# Two crossings, one coupling

As an alkali halide molecule is stretched, its ground state changes from ionic to neutral. In this model, which has round parameters and represents no particular molecule, a small reference calculation first mixes the two structures into a lower and an upper state. Electron correlation is then added, and it lowers the ionic structure by an extra energy $\delta$.

In the figure, $d$ is the reference energy of the ionic structure minus that of the neutral one. The gaps $g$ and $G$ are the energy of the upper reference state minus that of the lower one, before and after correlation is added. In panel (a) the mixing stays frozen. Panel (b) lets the two corrected states mix again through a coupling $\kappa$.

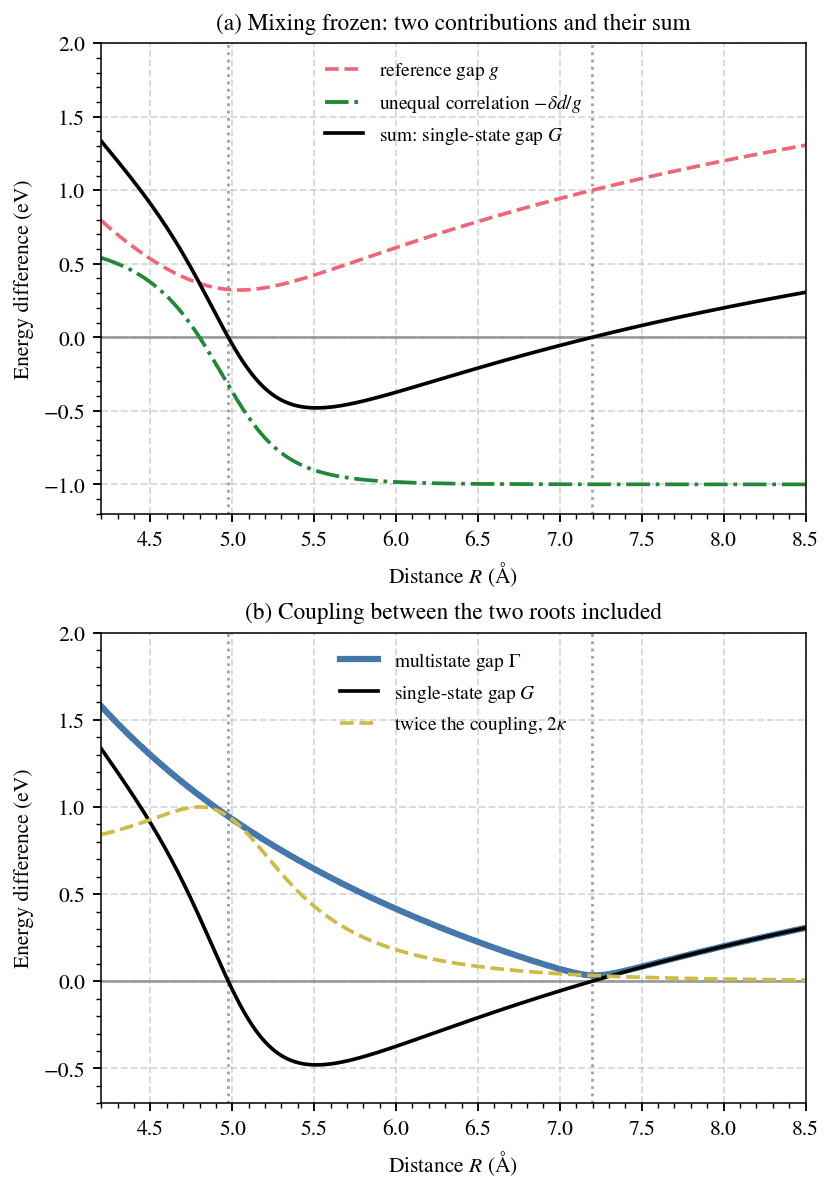

## Exercise

1. **Correlation.** Use the green curve to find $\delta$. What are the two reference states made of where this curve crosses zero?
2. **The sum.** Compare the red and green curves at each dotted line. Which of them, by its change with distance, is mainly responsible for each zero of $G$?
3. **The coupling.** Using only the yellow curve, predict the multistate gap $\Gamma$ at each dotted line, then check it against the blue curve. How far does remixing push down the lower energy?
4. **The link.** Find the top of the yellow curve and look at the same distance in panel (a). Why is the coupling largest there?

## Solution

**1.** On the right, the green curve levels off at $-1.0$ eV. The upper state is now almost purely ionic and the lower one almost purely neutral, so the gap shrinks by the full $\delta = 1.0$ eV. Where the curve crosses zero, correlation lowers both states equally: each is half ionic, half neutral.

**2.** $G$ vanishes where green lies as far below zero as red lies above it. At the inner line, red is near the bottom of its valley while green plunges: the states are exchanging character, and this produces the zero. At the outer line, green is flat, and the zero comes from the rise of red.

**3.** Two states with energy difference $G$ and coupling $\kappa$ have the gap

$$\Gamma=\sqrt{G^2+(2\kappa)^2}.$$

At both lines $G=0$, so $\Gamma=2\kappa$: the blue and yellow curves must meet there, and they do. The inner reading is about 0.95 eV, the outer one below 0.05 eV. Mixing keeps the average energy fixed, so the lower state drops by half the gap: nearly 0.5 eV at the inner line, under 0.03 eV at the outer.

The outer crossing therefore stands in for a narrow avoided crossing. The inner one has no such counterpart: it appears where the remixed states are far apart.

**4.** The yellow maximum lies where green crosses zero, at equal mixing. Correlation favours the ionic half of each state over its neutral half, and so drives the strongest remixing. For equal halves $\kappa=\delta/2$, so the height of the yellow peak gives $\delta$ a second time. Compare it with the green plateau.